Dear colleague,

The partial cross-sections for H₂O → H + OH(v), which you want for the A-band photolysis of your water process gas, follow from a single wavepacket recorded at one large separation of the fragments. I show this on a model with two vibrational channels, the fewest that allow a branching ratio. I calculate the channel weights from the outgoing packet and, separately, from the scattering states, check their sum against the autocorrelation function, and then compare with the general argument. The model's parameters are assumed, so its numbers belong to the model and are not data on water.

## Conventions and the statement

I take one excited electronic surface, one breaking bond and no rotation. The coordinate $R\ge0$ is the separation of H from OH, measured from an inner wall, and $m$ is the reduced mass of this motion. The OH vibrational states $\chi_n$ are real and orthonormal, with energies $e_n$ and $e_0=0$; my $n$ is your $v$. A nuclear wavefunction has the channel components $\psi_n(R)=\langle\chi_n|\psi(R)\rangle$, where the bracket integrates over the OH bond length.

At large $R$ the channels move freely. At energy $E$, channel $n$ is open if $E>e_n$, and then $\hbar k_n=\sqrt{2m(E-e_n)}$. A closed channel has $k_n=i\kappa_n$ with $\kappa_n>0$.

The light is weak and linearly polarised, and it acts in the dipole approximation. The transition dipole along the polarisation, applied to the initial bound state, gives $d\,\phi$. Here $\phi$ is normalised to one and the real constant $d$ carries the strength. A photon of angular frequency $\omega$ reaches the energy $E=\hbar\omega-E_{\rm th}$, where $E_{\rm th}$ is the photon energy at the lowest threshold.

The scattering state $\psi^{(-)}_{nE}$ has an outgoing wave $N_ne^{ik_nR}$ in channel $n$ and no outgoing wave in any other channel. The choice

$$N_n=\sqrt{\frac{m}{2\pi\hbar^2k_n}}$$

normalises these states to $\delta_{nn'}\delta(E-E')$. Fermi's golden rule then gives the partial cross-section in SI units:

$$\sigma_n=\frac{\pi\omega d^2}{\varepsilon_0c}\,P_n(E),\qquad P_n(E)=\big|\langle\psi^{(-)}_{nE}|\phi\rangle\big|^2 .\tag{1}$$

The channel weight $P_n$ has the dimension of an inverse energy.

Now let the packet $\psi(t)=e^{-iHt/\hbar}\phi$ move under the time-independent, self-adjoint Hamiltonian $H$ of the excited surface. Record its channel components at a fixed $R$ and form

$$A_n(R,E)=\lim_{\eta\to0^+}\int_0^\infty e^{i(E+i\eta)t/\hbar}\,\psi_n(R,t)\,dt .\tag{2}$$

The first statement is that, for an open channel,

$$P_n(E)=\frac{k_n}{2\pi m}\lim_{R\to\infty}|A_n(R,E)|^2 .\tag{3}$$

The second concerns the autocorrelation function $C(t)=\langle\phi|\psi(t)\rangle$. At energies other than thresholds and bound-state energies,

$$\sum_{n\ \rm open}P_n(E)=S(E)\equiv\frac{1}{2\pi\hbar}\int_{-\infty}^{\infty}e^{iEt/\hbar}\,C(t)\,dt ,\tag{4}$$

where the integral is understood with the damping factor $e^{-\eta|t|/\hbar}$ and $\eta\to0^+$.

The time integral (2) can be done before the packet is known. A component of $\phi$ with energy $E'$ contributes the factor $i\hbar/(E+i\eta-E')$. The vector $A$ with components $A_n$ is therefore $i\hbar(E+i\eta-H)^{-1}\phi$, and in the limit it obeys

$$(E-H)A=i\hbar\,\phi .\tag{5}$$

For $\eta>0$ every $k_n$ has a positive imaginary part and $A$ is square integrable. This admits $e^{ik_nR}$ at large $R$ and excludes $e^{-ik_nR}$. It also fixes the order of the limits: at fixed $\eta>0$ the amplitude vanishes as $R\to\infty$, so $\eta$ must go to zero first. Finally, $C(-t)=C(t)^*$ folds the integral in (4) onto positive times:

$$S(E)=\frac{1}{\pi\hbar}\,\mathrm{Re}\,\langle\phi|A\rangle .\tag{6}$$

## The two-channel model

Keep OH($v=0$) and OH($v=1$), with $e_1=\Delta$. Let both channels be free for all $R>0$, and compress the repulsion and the vibrational coupling into a boundary condition at the wall. With a prime for $d/dR$, it reads

$$\begin{pmatrix}\psi_0'(0)\\ \psi_1'(0)\end{pmatrix}=\Lambda\begin{pmatrix}\psi_0(0)\\ \psi_1(0)\end{pmatrix},\qquad \Lambda=\begin{pmatrix}\lambda&g\\ g&\lambda\end{pmatrix}.\tag{7}$$

The inverse lengths $\lambda$ and $g$ measure the repulsion and the coupling, and I require $\lambda>g>0$. Because $\Lambda$ is real and symmetric, no net flux passes through the wall. An integration by parts gives the energy of a normalised state:

$$\langle H\rangle=\frac{\hbar^2}{2m}\left[\sum_n\int_0^\infty|\psi_n'|^2dR+\psi(0)^\dagger\Lambda\,\psi(0)\right]+\Delta\int_0^\infty|\psi_1|^2dR .\tag{8}$$

The eigenvalues $\lambda\pm g$ of $\Lambda$ are positive, so there is no state of negative energy. A bound state at $E\ge0$ would need $\psi_0=0$ everywhere, since channel 0 has no decaying solution there. Condition (7) would then force $\psi_1(0)=\psi_1'(0)=0$, and $\psi_1$ would vanish too. The model thus has no bound state, and the whole packet dissociates.

For the initial packet I take

$$\phi_0(R)=\sqrt{2\beta}\,e^{-\beta R},\qquad \phi_1(R)=0 ,\tag{9}$$

with $\beta>0$. It starts wholly in $v=0$, so any OH($v=1$) is made by the coupling during the separation. The packet itself need not obey (7), since $e^{-iHt/\hbar}$ acts on any normalisable state. The amplitude $A$ does obey (7), because $(E+i\eta-H)^{-1}$ maps such states into the domain of $H$.

## Weights from the outgoing packet

In the model, equation (5) becomes

$$A_n''+k_n^2A_n=\frac{2im}{\hbar}\sqrt{2\beta}\,e^{-\beta R}\,\delta_{n0}.$$

Its solution without incoming waves is

$$A_0=Q\left(e^{-\beta R}+u_0e^{ik_0R}\right),\qquad A_1=Q\,u_1e^{ik_1R},\qquad Q=\frac{2im\sqrt{2\beta}}{\hbar(\beta^2+k_0^2)} .\tag{10}$$

The boundary condition supplies two equations for the pure numbers $u_0$ and $u_1$:

$$\begin{aligned}-\beta+ik_0u_0&=\lambda(1+u_0)+g\,u_1,\\ ik_1u_1&=g(1+u_0)+\lambda\,u_1 .\end{aligned}\tag{11}$$

With $z_n=\lambda-ik_n$ and $D=z_0z_1-g^2$, their solution is

$$u_0=\frac{g^2-(\lambda+\beta)z_1}{D},\qquad u_1=\frac{g(\beta+ik_0)}{D}.\tag{12}$$

At large $R$ the term $e^{-\beta R}$ dies out, leaving $A_n=a_ne^{ik_nR}$ with $a_n=Qu_n$. The right side of (3) is therefore

$$\frac{k_n|a_n|^2}{2\pi m}=W\,k_n|u_n|^2,\qquad W=\frac{4m\beta}{\pi\hbar^2(\beta^2+k_0^2)^2}.\tag{13}$$

For $E>\Delta$ both channels are open, and the prescription predicts

$$\begin{aligned}P_0&=W\,k_0\,\frac{[\lambda(\lambda+\beta)-g^2]^2+(\lambda+\beta)^2k_1^2}{|D|^2},\\ P_1&=W\,k_1\,\frac{g^2(\beta^2+k_0^2)}{|D|^2},\end{aligned}\tag{14}$$

where

$$|D|^2=(\lambda^2-g^2-k_0k_1)^2+\lambda^2(k_0+k_1)^2 .$$

For $0<E<\Delta$, put $k_1=i\kappa_1$, so that $z_1=\lambda+\kappa_1$ is real. Dividing the numerator and denominator of $u_0$ by $z_1$ gives

$$P_0=W\,k_0\,\frac{(\lambda_{\rm eff}+\beta)^2}{\lambda_{\rm eff}^2+k_0^2},\qquad \lambda_{\rm eff}=\lambda-\frac{g^2}{\lambda+\kappa_1}.\tag{15}$$

The closed channel thus acts on the open one by lowering the wall parameter from $\lambda$ to $\lambda_{\rm eff}$. Its own amplitude is proportional to $e^{-\kappa_1R}$. Its flux, $(\hbar/m)\,\mathrm{Im}(A_1^*A_1')$, is zero, and it has no term in the sum (4).

## Weights from the scattering states

To test the prediction, I now evaluate the overlap in (1) without using the moving packet. Let $f$ be the complex conjugate of $\psi^{(-)}_{nE}$. Its component in channel $j$ is

$$f_j(R)=N_n\left(\delta_{jn}e^{-ik_nR}+r_{jn}e^{ik_jR}\right).\tag{16}$$

With $K=\mathrm{diag}(k_0,k_1)$, condition (7) becomes the matrix equation $iK(r-1)=\Lambda(1+r)$. Hence

$$r=-(\Lambda-iK)^{-1}(\Lambda+iK)=-1-2i(\Lambda-iK)^{-1}K .$$

When both channels are open this matrix satisfies $r^\dagger Kr=K$, which expresses conservation of flux. Since $\phi$ lies in channel 0, the overlap needs the two elements

$$r_{00}=-1-\frac{2ik_0z_1}{D},\qquad r_{01}=\frac{2ik_1g}{D}.$$

Integrating $f_0\phi_0$ over $R$ gives

$$\langle\psi^{(-)}_{nE}|\phi\rangle=N_n\sqrt{2\beta}\left[\frac{\delta_{n0}}{\beta+ik_0}+\frac{r_{0n}}{\beta-ik_0}\right].\tag{17}$$

Bring the bracket over the denominator $\beta^2+k_0^2$. For $n=1$ the numerator is $r_{01}(\beta+ik_0)=2ik_1u_1$. For $n=0$ it is $-2ik_0[1+z_1(\beta+ik_0)/D]$. This equals $2ik_0u_0$, because (12) implies $1+u_0=-z_1(\beta+ik_0)/D$. In either open channel, therefore,

$$\langle\psi^{(-)}_{nE}|\phi\rangle=\frac{2ik_nN_n\sqrt{2\beta}}{\beta^2+k_0^2}\,u_n=\frac{\hbar k_n}{m}\,N_n\,a_n .\tag{18}$$

The overlap is thus a real and positive multiple of $a_n$, the coefficient of $e^{ik_nR}$ in the recorded amplitude. Taking the squared modulus and inserting $N_n^2$ gives $k_n|a_n|^2/(2\pi m)$. This proves (3) for the model at any allowed strength of the coupling, and it establishes (14) and (15) as the weights of (1).

## The sum from the autocorrelation function

The third calculation uses the overlap of the packet with its starting shape. From (9) and (10),

$$\langle\phi|A\rangle=Q\sqrt{2\beta}\left[\frac{1}{2\beta}+\frac{u_0}{\beta-ik_0}\right].$$

Since $Q$ is purely imaginary, the first term has no real part, and (6) gives

$$S(E)=-W\,\mathrm{Im}\big[(\beta+ik_0)\,u_0\big].\tag{19}$$

This expression is linear in $u_0$ and does not contain $u_1$, whereas the weights (13) are quadratic in both. The boundary condition connects them. Multiply the first of equations (11) by $1+u_0^*$ and the second by $u_1^*$, and add. The right side is real because $\Lambda$ is real and symmetric. The imaginary part of the left side must then vanish, which for two open channels means

$$-\mathrm{Im}\big[(\beta+ik_0)\,u_0\big]=k_0|u_0|^2+k_1|u_1|^2 .\tag{20}$$

Multiplication by $W$ gives $S=P_0+P_1$. Below the upper threshold $ik_1$ is real, the last term of (20) is absent, and $S=P_0$. Statement (4) therefore holds in the model on both sides of the threshold.

## Numbers

The masses 1.008 amu for H and 15.999 amu for O give $m=m_{\rm H}(m_{\rm H}+m_{\rm O})/(2m_{\rm H}+m_{\rm O})$ = 0.952 amu. The remaining parameters are assumed:

- vibrational spacing $\Delta$ = 0.4 eV;
- packet decay constant $\beta$ = 10 Å⁻¹;
- wall parameter $\lambda$ = 20 Å⁻¹ and coupling $g$ = 15 Å⁻¹;
- dipole strength $d$ = 1 D and threshold photon energy $E_{\rm th}$ = 6 eV.

At $E$ = 1.0 eV the wavenumbers are $k_0$ = 21.3 Å⁻¹ and $k_1$ = 16.5 Å⁻¹. The recorded amplitudes have $|a_0|^2$ = 3.72 fs²/Å and $|a_1|^2$ = 1.20 fs²/Å. Multiplied by $k_n/(2\pi m)$, they give the weights 0.1281 eV⁻¹ and 0.03208 eV⁻¹. The overlaps (17) give 0.1281 eV⁻¹ and 0.03208 eV⁻¹.

In the table, the weights come from (14) and (15), $S$ comes separately from (19), and the cross-sections come from (1).

| $E$ (eV) | $P_0$ (eV⁻¹) | $P_1$ (eV⁻¹) | $S$ (eV⁻¹) | $\sigma_0$ (cm²) | $\sigma_1$ (cm²) |
|---|---|---|---|---|---|
| 0.2 | 1.5532 | closed | 1.5532 | 1.20 × 10⁻¹⁷ | closed |
| 0.45 | 0.4578 | 0.0650 | 0.5228 | 3.69 × 10⁻¹⁸ | 5.23 × 10⁻¹⁹ |
| 1.0 | 0.1281 | 0.0321 | 0.1602 | 1.12 × 10⁻¹⁸ | 2.80 × 10⁻¹⁹ |
| 2.0 | 0.0397 | 0.0101 | 0.0499 | 3.97 × 10⁻¹⁹ | 1.01 × 10⁻¹⁹ |

The ratio of OH($v=1$) to OH($v=0$) that you would find at one photon energy is independent of $d$, $W$ and $D$:

$$\frac{\sigma_1}{\sigma_0}=\frac{k_1}{k_0}\,\frac{g^2(\beta^2+k_0^2)}{[\lambda(\lambda+\beta)-g^2]^2+(\lambda+\beta)^2k_1^2}.\tag{21}$$

It rises from threshold as $\sqrt{E-\Delta}$ and tends at high energy to $g^2/(\lambda+\beta)^2$ = 0.250. The threshold law comes from the factor $k_1$ in (3), since $a_1$ stays finite and nonzero as $k_1\to0$. At $E$ = 0.45 eV the branching ratio is 0.142, while $|a_1/a_0|^2$ is 0.426. Comparing the squared amplitudes without their velocities $\hbar k_n/m$ would overstate the slow channel by the factor $k_0/k_1$ = 3.

The branching ratio $\sigma_1/\sigma_0$ of (21) is plotted with $|a_1/a_0|^2$ against $E-\Delta$ on logarithmic axes, for $\Delta$ = 0.4 eV, $\beta$ = 10 Å⁻¹, $\lambda$ = 20 Å⁻¹ and $g$ = 15 Å⁻¹. Towards threshold the ratio of squared amplitudes levels off, while the branching ratio falls along a line of slope 1/2, the square-root law. The gap between the curves is the factor $k_0/k_1$; it closes at high energy, where both approach 0.250.

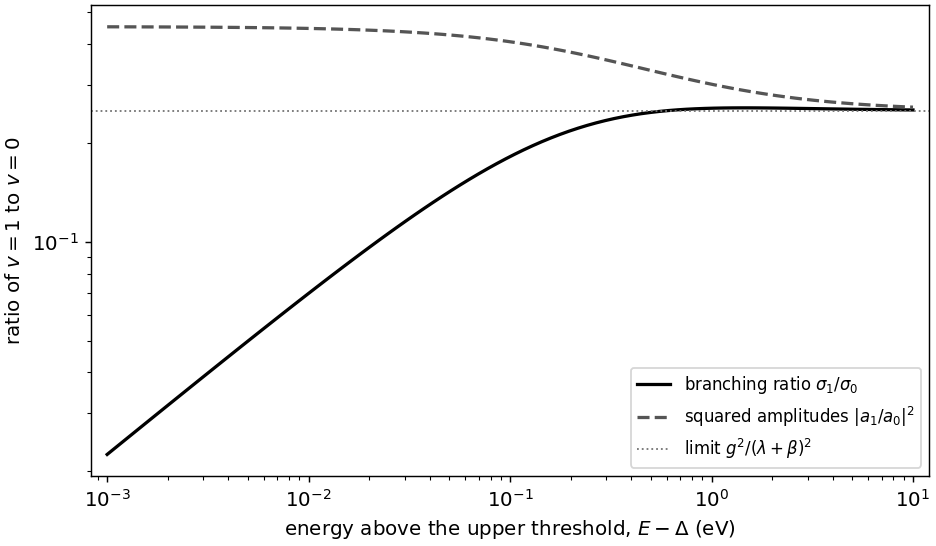

The integrated weights $Y_n=\int P_n\,dE$ are related to your spectra by

$$\int\sigma_n\,\frac{d\omega}{\omega}=\frac{\pi d^2}{\hbar\varepsilon_0c}\,Y_n .$$

Numerical integration of (14) and (15) gives $Y_0$ = 0.9322 and $Y_1$ = 0.0678. Their sum is 1.0000, as $C(0)=1$ and the absence of bound states require. The share $Y_1$ ends in $v=1$ although the packet (9) has no such component, so the vibrational populations at $t=0$ do not fix the product distribution.

The first moment provides another check. Numerical integration gives $\int E\,(P_0+P_1)\,dE$ = 1.098 eV. Inserting the initial packet into (8) gives $\hbar^2(\beta^2+2\beta\lambda)/(2m)$ = 1.098 eV.

## Where to record the packet

Suppose that (3) is applied at a finite distance $R_\infty$ instead of in the limit. In channel 1, when it is open, (10) shows that $|A_1|$ is independent of $R$, so any distance gives $P_1$. In channel 0 the recording point still lies in the tail of the initial packet, and

$$\frac{k_0|A_0(R_\infty,E)|^2}{2\pi m}=P_0\left|1+\frac{e^{-(\beta+ik_0)R_\infty}}{u_0}\right|^2 .\tag{22}$$

The relative error is at most $2\rho+\rho^2$, with $\rho=e^{-\beta R_\infty}/|u_0|$. At $E$ = 1.0 eV this bound is 0.37 for $R_\infty$ = 0.2 Å and 1.1 × 10⁻⁴ for $R_\infty$ = 1.0 Å. The coupling acts at $R=0$ alone, so this error is due to the source term in (5). The recording point must therefore lie beyond the initial packet as well as beyond the interaction.

## Comparison with the general statement

Take now any finite number of channels, coupled by a real symmetric potential matrix. At the wall impose either $\psi(0)=0$ or a condition of the form (7) with a real symmetric $\Lambda$. Let the potential and $\phi$ both vanish beyond $R_\infty$. There $A_j=a_je^{ik_jR}$, and $f$ has the form (16).

Since $H$ is real, $f$ solves $(E-H)f=0$. Multiply (5) by $f$, sum over channels and integrate from 0 to $R_\infty$. After two integrations by parts, the potential terms cancel and the wall terms vanish, both by symmetry. What remains is

$$i\hbar\,\langle\psi^{(-)}_{nE}|\phi\rangle=\frac{\hbar^2}{2m}\sum_j\big[f_jA_j'-f_j'A_j\big]_{R_\infty}.\tag{23}$$

Each term $r_{jn}e^{ik_jR}$ of $f_j$ is proportional to $A_j$ and drops out of the bracket, whether channel $j$ is open or closed. The single term $N_ne^{-ik_nR}$ contributes $2ik_nN_na_n$. Equation (23) thus reduces to

$$\langle\psi^{(-)}_{nE}|\phi\rangle=\frac{\hbar k_n}{m}\,N_n\,a_n ,$$

which is the relation (18) found by direct integration in the model. The matrix $r$ has disappeared, so the weights can be obtained from the packet without constructing the scattering states. Under these premises (3) holds at the finite distance $R_\infty$. The model's exponential packet is covered by letting $R_\infty\to\infty$, with the remainder displayed in (22).

For the sum, insert the completeness relation of the scattering states and any bound states $|b\rangle$ into the autocorrelation function:

$$C(t)=\sum_b|\langle b|\phi\rangle|^2e^{-iE_bt/\hbar}+\int_0^\infty dE\,e^{-iEt/\hbar}\sum_{n\ \rm open}P_n(E).$$

Its Fourier transform, divided by $2\pi\hbar$, is the channel sum plus delta functions at the bound-state energies $E_b$. This proves (4) away from those energies; in the model the first sum is empty and the same equality appears as (20). The total cross-section is therefore $\pi\omega d^2S(E)/(\varepsilon_0c)$, and the fraction of it that yields OH($v=n$) is

$$\frac{\sigma_n}{\sum_j\sigma_j}=\frac{k_n|a_n|^2}{\sum_jk_j|a_j|^2},$$

with both sums running over the open channels.

With best regards